# Appendix: The flat-mirror assumption in the thermal coupling loss of an optical-switch mirror

## Result and premises

A Gaussian beam of wavelength $\lambda$ meets a mirror at normal incidence. Its field amplitude at the mirror is proportional to $e^{-r^2/w^2}$, so $w$ is the radius at which the intensity has fallen to $e^{-2}$ of its axial value. The mirror turns about one axis with torsional stiffness $\kappa$, and $\theta$ is its mechanical tilt from the aligned position. The coupling efficiency $\eta$ is the fraction of the reflected power that enters the receiving mode. For a flat mirror,

$$\eta_{\rm flat}(\theta)=e^{-a\theta^2},\qquad a=\left(\frac{2\pi w}{\lambda}\right)^2,$$

and thermal motion at temperature $T$ gives the mean

$$\bar\eta_{\rm flat}=\frac{1}{\sqrt{1+s}},\qquad s=\frac{8\pi^2w^2k_BT}{\lambda^2\kappa}.$$

The premises are:

- The mirror intercepts the whole beam, and tilts are small enough to be kept to first order in the surface height.
- The torsional spring is linear, the motion is classical, and its mean tilt is zero.
- The receiving mode is the mode into which a flat mirror at rest reflects the beam.
- The mirror is flat.

The last premise is dropped here and the others are kept. The mirror becomes a shallow spherical cap of radius of curvature $R$, with the tilt axis tangent to the surface at the beam centre.

## Where flatness enters

With the tilt along $x$, the surface height is

$$z(x,y)=\theta x+\frac{r^2}{2R},\qquad r^2=x^2+y^2.$$

Reflection doubles the height in the optical path, so the phase added to the beam is

$$\varphi=\frac{4\pi}{\lambda}z=qx+\frac{2\beta r^2}{w^2},\qquad q=\frac{4\pi\theta}{\lambda},\qquad \beta=\frac{\pi w^2}{\lambda R}.$$

The efficiency is the squared modulus of the overlap with the receiving mode:

$$\eta=|A|^2,\qquad A=\frac{2}{\pi w^2}\iint e^{-2r^2/w^2}\,e^{i\varphi}\,dx\,dy.$$

Flatness enters at this point. It sets $\beta=0$ and leaves the Fourier transform of a real Gaussian. With curvature, the Gaussian has the complex coefficient $p=2(1-i\beta)/w^2$. Since $\mathrm{Re}\,p>0$,

$$\int_{-\infty}^{\infty}e^{-px^2+iqx}\,dx=\sqrt{\frac{\pi}{p}}\;e^{-q^2/4p}.$$

The $y$ integral is the same with $q=0$. Their product gives

$$A=\frac{1}{1-i\beta}\exp\left[-\frac{q^2w^2}{8(1-i\beta)}\right].$$

The real part of $1/(1-i\beta)$ is $1/(1+\beta^2)$, and $q^2w^2/4=a\theta^2$. Therefore

$$\eta(\theta)=\frac{1}{1+\beta^2}\exp\left[-\frac{a\theta^2}{1+\beta^2}\right].$$

Curvature has two effects. It lowers the peak efficiency by the factor $1/(1+\beta^2)$. It also widens the tilt response: the tilt at which the efficiency falls to $1/e$ of its peak grows from $\lambda/(2\pi w)$ to $\lambda\sqrt{1+\beta^2}/(2\pi w)$. The sign of $R$ drops out, so a concave and a convex mirror of equal $|R|$ give the same efficiency.

## The first correction

At fixed tilt, expansion in $\beta^2$ gives

$$\eta(\theta)=e^{-a\theta^2}\left[1-\beta^2(1-a\theta^2)+O(\beta^4)\right].$$

The first correction is a loss for $a\theta^2<1$ and a gain for $a\theta^2>1$. Beyond the crossing, the wider response outweighs the lower peak.

For the thermal mean, the Boltzmann factor $e^{-\kappa\theta^2/(2k_BT)}$ of the linear spring gives a Gaussian distribution of $\theta$ with zero mean and variance

$$\sigma_\theta^2=\frac{k_BT}{\kappa},\qquad s=2a\sigma_\theta^2.$$

For a positive constant $b$, this distribution gives $\langle e^{-b\theta^2}\rangle=(1+2b\sigma_\theta^2)^{-1/2}$. Setting $b=a/(1+\beta^2)$ and including the peak factor yields

$$\bar\eta=\frac{1}{\sqrt{(1+\beta^2)(1+\beta^2+s)}}.$$

This reduces to the flat-mirror result at $\beta=0$. Its first-order expansion in $\beta^2$ is

$$\bar\eta=\frac{1}{\sqrt{1+s}}\left[1-\beta^2\,\frac{2+s}{2(1+s)}+O(\beta^4)\right].$$

The coefficient can be separated as

$$-\frac{2+s}{2(1+s)}=-1+\frac{s}{2(1+s)}.$$

The first term is the lower peak, and the second is the reduced sensitivity to thermal tilt. Their sum is negative for every $s\ge0$. The gain found at large fixed tilt therefore does not survive the thermal average: the first correction to the mean is a loss at every temperature.

## Comparing curvature with thermal tilt

The static term also follows from the spread of the phase across the beam. For a small phase $\varphi$,

$$\left|\langle e^{i\varphi}\rangle_I\right|^2\simeq1-\left(\langle\varphi^2\rangle_I-\langle\varphi\rangle_I^2\right),$$

where $\langle\cdot\rangle_I$ is the average weighted by intensity. The variable $t=r^2/w^2$ has the density $2e^{-2t}$ for $t\ge0$, with mean $1/2$ and variance $1/4$. The curvature phase is $2\beta t$, so its variance is $\beta^2$, as the overlap integral requires.

This loss can be expressed as an equivalent tilt. From the definitions of $a$ and $\beta$,

$$\beta^2=a\left(\frac{w}{2R}\right)^2.$$

To leading order, curvature costs as much as a uniform tilt $w/(2R)$. This angle is the root-mean-square surface slope along $x$, because the slope is $x/R$ and the intensity-weighted mean of $x^2$ is $w^2/4$. The leading thermal loss is $s/2=a\sigma_\theta^2$. The ratio of the two leading losses is thus

$$\frac{\beta^2}{s/2}=\left(\frac{w}{2R\sigma_\theta}\right)^2=\frac{w^2\kappa}{4R^2k_BT}.$$

The wavelength cancels. Flatness is a consistent premise for calculating a small thermal loss when the slope $w/(2|R|)$ is small compared with the thermal tilt $\sigma_\theta$. The weaker condition $\beta^2\ll1$ makes the total efficiency nearly that of a flat mirror, but it does not make the curvature loss small compared with the thermal loss.

## Curvature of a coated silicon mirror

A stressed reflecting film supplies a definite curvature. The model mirror is a (100) silicon plate of thickness $d$, coated on one face with a metal film of thickness $t_f\ll d$ and isotropic in-plane stress $S$. The hinges exert no bending moment on the plate, and the film's own bending stiffness is dropped.

For equal in-plane strains $\varepsilon$ and zero stress normal to the plate, the normal strain is $-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then $M\varepsilon$, with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The film pulls with force per width $St_f$ at distance $d/2$ from the midplane. The plate resists a curvature $1/R$ with moment per width $Md^3/(12R)$. Moment balance gives Stoney's formula, here for magnitudes:

$$\frac{1}{R}=\frac{6St_f}{Md^2}.$$

Substitution into $\beta$ gives

$$\beta=\frac{6\pi w^2St_f}{\lambda Md^2}.$$

At fixed film force, the leading curvature loss $\beta^2$ scales as $w^4/d^4$. The leading thermal loss scales as $w^2$ at fixed $\kappa$, so enlarging the beam raises the curvature loss faster.

## Size of the correction

The beam radius is 300 µm, the wavelength is 1550 nm and the temperature is 300 K. The assumed torsional stiffness is 10⁻⁸ N m per radian. The plate has an assumed thickness of 10 µm, and its film has an assumed thickness of 50 nm and an assumed stress of 50 MPa. The elastic constants of silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018; temperature not stated). The results below belong to this model mirror.

| Quantity | Value |
|---|---|
| Thermal tilt $\sigma_\theta$ | 0.644 µrad |
| Thermal parameter $s$ | 1.23 × 10⁻⁶ |
| Thermal loss of the flat mirror, $1-\bar\eta_{\rm flat}$ | 6.13 × 10⁻⁷ |
| Biaxial modulus $M$ | 180 GPa |
| Radius of curvature $R$ | 1.20 m |
| Curvature parameter $\beta$ | 0.152 |
| Root-mean-square slope $w/(2R)$ | 125 µrad |
| First correction to $\bar\eta$ | −0.0231 |
| Full change $\bar\eta-\bar\eta_{\rm flat}$ | −0.0225 |

The full change lowers the mean efficiency by 2.25 percentage points. The static curvature factor alone corresponds to an insertion loss of 0.0990 dB. The first correction slightly overstates the loss: at $s=0$ the excess is

$$\beta^2-\frac{\beta^2}{1+\beta^2}=\frac{\beta^4}{1+\beta^2},$$

which is 5.19 × 10⁻⁴ here.

The reduction in efficiency due to curvature is 3.68 × 10⁴ times the thermal loss of the flat mirror. The flat formula therefore gives the thermal part of the loss closely, but not the total loss of this mirror. The part of the first correction that comes from reduced thermal sensitivity is a gain of 1.41 × 10⁻⁸, smaller than the thermal loss itself.

The static curvature factor equals the flat mirror's thermal factor when

$$\frac{1}{1+\beta^2}=\frac{1}{\sqrt{1+s}},\qquad\text{or}\qquad R_c=\frac{\pi w^2}{\lambda\sqrt{\sqrt{1+s}-1}}.$$

For small $s$ this becomes $R_c\simeq w/(2\sigma_\theta)$, the equality of slope and thermal tilt found above. The model gives $R_c=$ 233 m. With the film force and torsional stiffness held fixed, the corresponding plate thickness is

$$d_c=\sqrt{\frac{6St_fR_c}{M}},$$

or 139 µm.

The static curvature loss falls steadily as the mirror becomes flatter, but it meets the flat mirror's thermal loss only at $R_c$, far beyond the radius of the model mirror. The figure plots $\beta^2/(1+\beta^2)$ and $1-\bar\eta_{\rm flat}$ against $R$, with the beam radius fixed at 300 µm, the wavelength at 1550 nm, the temperature at 300 K and the torsional stiffness at 10⁻⁸ N m per radian.

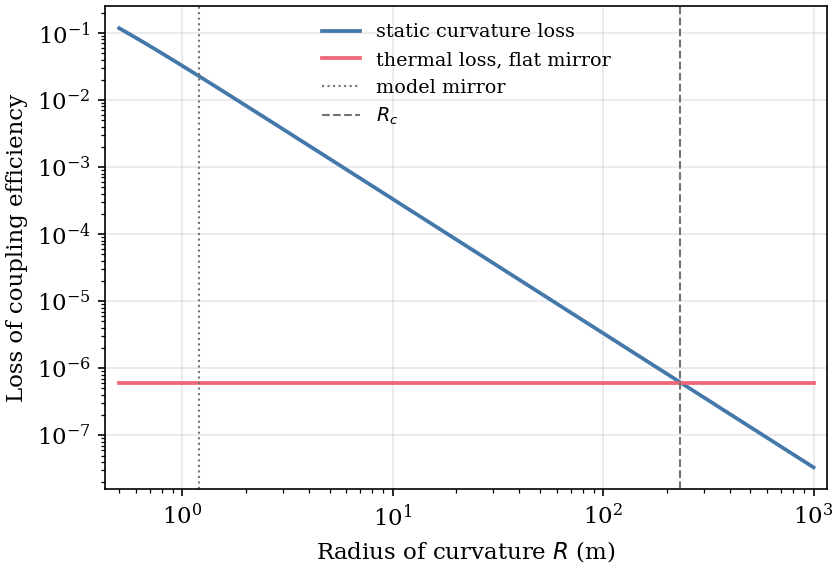

## What the flatness assumption requires

Flatness can be replaced by a weaker condition. Let the receiving mode keep its radius $w$ at the mirror but acquire the additional phase $2\beta_cr^2/w^2$. The overlap contains the complex conjugate of this mode, so the quadratic phase in the integral becomes $2(\beta-\beta_c)r^2/w^2$. Every formula for $\eta$ and $\bar\eta$ then holds with $\beta$ replaced by $\beta-\beta_c$.

At $\beta_c=\beta$ the flat-mirror result returns in full, including its thermal term, although the mirror is curved. The derivation thus needs matched wavefront curvature at the mirror; a flat surface is one way to provide it.

If a fraction $f$ of the curvature remains uncompensated, the static factor is $1/(1+f^2\beta^2)$. It equals the flat mirror's thermal factor at $f=R/R_c$, which is 0.515 % in the model. Compensation to this fraction brings the curvature loss down to the thermal loss calculated with the flat-mirror formula.